# Critical inductance of a repeated wire segment

A wire segment between two repeaters has total series resistance $R$, total series inductance $L$ and total capacitance $C$ to its return path, all spread evenly along its length. The driving inverter is modelled as a voltage source $V_{\rm in}$ behind a constant resistance $R_s$, and the input of the next inverter as a capacitance $C_L$. All elements are linear and independent of frequency, the return path has no impedance of its own, and all of $R$, $L$, $C$, $R_s$, $C_L$ are positive unless a limit is named. Voltages and currents are zero before the input switches. Their Laplace transforms use the kernel $e^{-st}$.

The problems lead to the inductance at which this segment, reduced to two poles, passes from a monotonic step response to a ringing one.

## Problem 1: The transfer function of the loaded line

Find $D(s)=V_{\rm in}/V_{\rm out}$, where $V_{\rm out}$ is the voltage across $C_L$.

**Solution.** Let $y$ be the distance from the load end, divided by the length of the segment. The load is at $y=0$ and the driver at $y=1$. Count the current $I$ as positive when it flows toward the load. A slice $dy$ has series impedance $(R+sL)\,dy$ and shunt admittance $sC\,dy$, so

$$\frac{dV}{dy}=(R+sL)\,I,\qquad \frac{dI}{dy}=sC\,V .$$

Both right-hand sides are positive because a step toward the driver adds the voltage dropped in the slice and the current drawn by it.

At the load, $V(0)=V_{\rm out}$ and $I(0)=sC_LV_{\rm out}$. With $\theta^2=sC(R+sL)$, the solution that meets these two conditions is

$$V(y)=V_{\rm out}\left[\cosh\theta y+sC_L(R+sL)\frac{\sinh\theta y}{\theta}\right],$$

$$I(y)=V_{\rm out}\left[sC_L\cosh\theta y+sC\,\frac{\sinh\theta y}{\theta}\right].$$

Differentiating the first expression gives $(R+sL)$ times the second, and differentiating the second gives $sC$ times the first, so both line equations hold.

At the driver end, $V_{\rm in}=V(1)+R_sI(1)$. Therefore

$$D(s)=(1+sR_sC_L)\cosh\theta+\left[sC_L(R+sL)+sR_sC\right]\frac{\sinh\theta}{\theta}.$$

Both $\cosh\theta$ and $\sinh\theta/\theta$ are even in $\theta$. They contain $\theta^2$ and its powers, so $D(s)$ has an ordinary power series in $s$, without square roots.

## Problem 2: The two coefficients

The two-pole model replaces $1/D(s)$ by

$$H(s)=\frac{1}{1+b_1s+b_2s^2},$$

where $b_1$ and $b_2$ are the coefficients of $s$ and $s^2$ in $D(s)$. Find them.

**Solution.** The series needed are

$$\cosh\theta=1+\frac{\theta^2}{2}+\frac{\theta^4}{24}+\dots,\qquad \frac{\sinh\theta}{\theta}=1+\frac{\theta^2}{6}+\dots$$

Insert $\theta^2=sRC+s^2LC$ and keep terms through $s^2$:

$$\cosh\theta=1+s\,\frac{RC}{2}+s^2\left(\frac{LC}{2}+\frac{R^2C^2}{24}\right)+\dots$$

The square bracket in $D(s)$ starts at first order in $s$, so its factor $\sinh\theta/\theta$ is needed to first order, which is $1+sRC/6$.

The terms of first order give the Elmore sum

$$b_1=R_s(C+C_L)+R\left(\frac C2+C_L\right).$$

The driver resistance carries the charge of the whole capacitance. The wire resistance is paired with the load and with half of the wire capacitance.

The terms of second order come from four places:

- $\cosh\theta$ gives $LC/2+R^2C^2/24$.
- $sR_sC_L$ times the first-order part of $\cosh\theta$ gives $R_sC_LRC/2$.
- The inductance in the square bracket gives $LC_L$.
- The first-order part of the square bracket times $sRC/6$ gives $(R_sC+RC_L)RC/6$.

Their sum is

$$b_2=b_{20}+L\left(\frac C2+C_L\right),$$

$$b_{20}=\frac{R^2C^2}{24}+\frac{R^2CC_L}{6}+R_sRC\left(\frac C6+\frac{C_L}{2}\right).$$

Here $b_{20}$ is the value of $b_2$ at zero inductance. The factor of $L$ can be checked from $b_1$: resistance and inductance enter the line equations together as $R+sL$. Replacing $R$ by $R+sL$ in the first-order term $b_1s$ produces the second-order term $s^2L(C/2+C_L)$, as found.

## Problem 3: The critical inductance

Find the inductance $L_{\rm crit}$ at which the two poles of $H(s)$ coincide, and show that it is positive.

**Solution.** The poles are the roots of $1+b_1s+b_2s^2=0$:

$$s_\pm=\frac{-b_1\pm\sqrt{b_1^2-4b_2}}{2b_2}.$$

They coincide when $b_1^2=4b_2$. The inductance is absent from $b_1$ and enters $b_2$ linearly, so this condition has one solution:

$$\boxed{L_{\rm crit}=\frac{b_1^2/4-b_{20}}{C/2+C_L}}$$

The numerator is a difference, and its sign has to be established. Squaring $b_1$ gives

$$\frac{b_1^2}{4}=\frac{R_s^2(C+C_L)^2}{4}+\frac{R_sR}{2}(C+C_L)\left(\frac C2+C_L\right)+\frac{R^2}{4}\left(\frac C2+C_L\right)^2 .$$

Subtract $b_{20}$ and collect powers of $R_s$:

$$\frac{b_1^2}{4}-b_{20}=a\,R_s^2+b\,R_sR+d\,R^2,$$

$$a=\frac{(C+C_L)^2}{4},\quad b=\frac{C^2}{12}+\frac{CC_L}{4}+\frac{C_L^2}{2},\quad d=\frac{C^2}{48}+\frac{CC_L}{12}+\frac{C_L^2}{4}.$$

Every coefficient is positive, so $L_{\rm crit}>0$. It follows that the model without inductance has two distinct real poles. It also follows that $L_{\rm crit}$ rises with $R_s$ and with $R$ when the capacitances are held fixed.

The quantity under the square root can now be written as

$$b_1^2-4b_2=4\left(\frac C2+C_L\right)(L_{\rm crit}-L).$$

The poles are real and distinct for $L<L_{\rm crit}$, and form a complex conjugate pair for $L>L_{\rm crit}$.

## Problem 4: What the output does on each side

The input steps from 0 to 1 in units of the supply voltage. Show that the output $v(t)$ of the two-pole model rises monotonically for $L\le L_{\rm crit}$ and overshoots for $L>L_{\rm crit}$. Find the first overshoot.

**Solution.** The transform of the output is $H(s)/s$, and $v(0)=0$. The slope $v'(t)$ therefore has the transform $H(s)$.

*Below the critical value.* Write the poles as $-p_1$ and $-p_2$ with $0<p_1<p_2$. Both are negative because $b_1$ and $b_2$ are positive. Partial fractions give

$$v'(t)=\frac{p_1p_2}{p_2-p_1}\left(e^{-p_1t}-e^{-p_2t}\right)>0\quad\text{for }t>0 .$$

*At the critical value.* The double pole lies at $-\alpha$ with $\alpha=b_1/(2b_2)$, and

$$v'(t)=\alpha^2t\,e^{-\alpha t}>0\quad\text{for }t>0 .$$

In both cases the output climbs to 1 without passing it.

*Above the critical value.* The poles are $-\alpha\pm i\omega$, with

$$\alpha=\frac{b_1}{2b_2},\qquad \omega=\frac{\sqrt{4b_2-b_1^2}}{2b_2}.$$

The output and its slope are

$$v(t)=1-e^{-\alpha t}\left(\cos\omega t+\frac{\alpha}{\omega}\sin\omega t\right),\qquad v'(t)=\frac{\alpha^2+\omega^2}{\omega}\,e^{-\alpha t}\sin\omega t .$$

The slope changes sign at each multiple of $\pi/\omega$, so the output rings about its final value. The first maximum is at $t_p=\pi/\omega$. There the cosine is $-1$ and the sine is 0, which gives the overshoot

$$v(t_p)-1=e^{-\pi\alpha/\omega}=\exp\left(-\frac{\pi b_1}{\sqrt{4b_2-b_1^2}}\right).$$

With the last formula of Problem 3 this becomes

$$v(t_p)-1=\exp\left(-\frac{\pi b_1}{2\sqrt{(C/2+C_L)(L-L_{\rm crit})}}\right).$$

At fixed resistances and capacitances, the overshoot grows from zero as $L$ rises above $L_{\rm crit}$.

The coefficient $b_1$ has a direct meaning in all three cases. The transform of $1-v(t)$ is

$$\frac{1-H(s)}{s}=\frac{b_1+b_2s}{1+b_1s+b_2s^2}.$$

Its value at $s=0$ is the integral of $1-v(t)$ over all positive times, and this value is $b_1$. When $v$ overshoots, the time spent above 1 counts negatively in that integral.

## Problem 5: Two limits and a length

Find $L_{\rm crit}$ (a) for a wire without resistance and (b) for a resistive wire with an ideal driver and no load, $R_s=C_L=0$. In case (b), state which lengths ring.

**Solution.** (a) With $R=0$, the term $aR_s^2$ remains in the numerator:

$$L_{\rm crit}=\frac{R_s^2(C+C_L)^2}{2C+4C_L}.$$

The driver then supplies all the damping, and halving its resistance divides the critical inductance by four.

(b) With $R_s=C_L=0$, the numerator is $R^2C^2/48$ and the denominator is $C/2$:

$$L_{\rm crit}=\frac{R^2C}{24}.$$

Let the wire have length $\ell$ and constant values $R'$, $L'$, $C'$ per unit length. The ringing condition $L>L_{\rm crit}$ reads $L'\ell>R'^2C'\ell^3/24$, or

$$\ell<\frac{1}{R'}\sqrt{\frac{24L'}{C'}} .$$

In this limit the short wires ring and the long ones do not, because the inductance grows as $\ell$ and the critical inductance as $\ell^3$.

The size of the overshoot just past the boundary follows from Problem 4. At $L=2L_{\rm crit}$ in case (b), $b_1=RC/2$ and $(C/2)(L-L_{\rm crit})=R^2C^2/48$. The overshoot is $e^{-\pi\sqrt3}$, which is 0.43 percent of the step.

## Problem 6: A thick redistribution line behind a large inverter

A model metal redistribution line is 2 mm long, 10 µm wide and 5 µm thick. Its assumed resistivity is 2 × 10⁻⁸ Ω m, its assumed capacitance per length 0.15 pF/mm and its assumed inductance per length 0.25 nH/mm. The large inverter has an assumed resistance $R_s$ of 10 Ω, and the next stage an assumed input capacitance $C_L$ of 0.1 pF. Decide whether the two-pole model of this segment rings, and find the overshoot.

**Solution.** With the current spread evenly over the cross-section, the resistance is resistivity times length divided by width times thickness. The other two totals are the values per length times the length. The formulas of Problems 2 and 3 then give:

| Quantity | Value |
|---|---|
| $R$ | 0.800 Ω |
| $C$ | 0.300 pF |
| $L$ | 0.500 nH |
| $b_1$ | 4.20 ps |
| $b_1^2/4$ | 4.41 ps² |
| $b_{20}$ | 0.246 ps² |
| $L_{\rm crit}$ | 0.0167 nH |

The inductance of the line is 30.0 times the critical value, so the poles are complex and the output rings.

The first maximum comes 35.8 ps after the step and exceeds the final level by 54.9 percent of the step.

Setting $R=0$ as in Problem 5(a) gives a critical inductance of 0.0160 nH, which is 96.1 percent of the full value. In this model the damping is therefore set mainly by the driver.

## Problem 7: The driver resistance that stops the ringing

Keep the line and the load of Problem 6. Find the total source resistance $R_s^*$ at which the segment is critically damped, and the change in $b_1$ that it brings.

**Solution.** Set $L_{\rm crit}=L$ and use the expanded numerator of Problem 3:

$$a\,R_s^2+b\,R\,R_s+d\,R^2-L\left(\frac C2+C_L\right)=0 .$$

The coefficients $a$ and $b$ are positive. When $L(C/2+C_L)>dR^2$, the constant term is negative and the equation has one positive root:

$$R_s^*=\frac{-bR+\sqrt{b^2R^2+4a\left[L(C/2+C_L)-dR^2\right]}}{2a}.$$

The line of Problem 6 meets the condition, and the root is 55.7 Ω. A resistor of 45.7 Ω in series with the inverter output supplies the difference.

Since $L_{\rm crit}$ rises with $R_s$, every larger source resistance also gives a monotonic output, and every smaller one gives a ringing output.

$R_s$ is varied in the plot of $L_{\rm crit}$, while $R$ stays at 0.800 Ω, $C$ at 0.300 pF and $C_L$ at 0.1 pF. The curve meets the line's own inductance of 0.500 nH at $R_s^*$, which is 55.7 Ω. To the left of this crossing $L$ exceeds $L_{\rm crit}$ and the output rings, and to the right it rises monotonically.

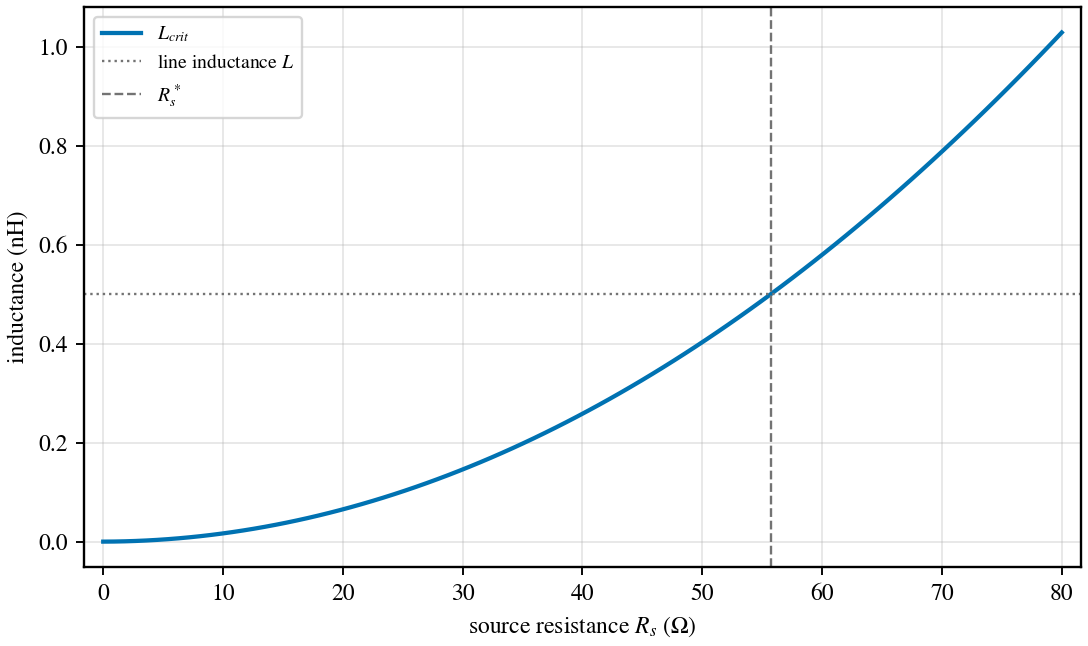

The added resistance raises the Elmore sum from 4.20 ps to 22.5 ps. By the integral in Problem 4, this is the increase in the signed area between the input step and the output, with the parts above 1 counted as negative. The same inductance that made the segment ring is now equal to its critical inductance, and the overshoot is zero.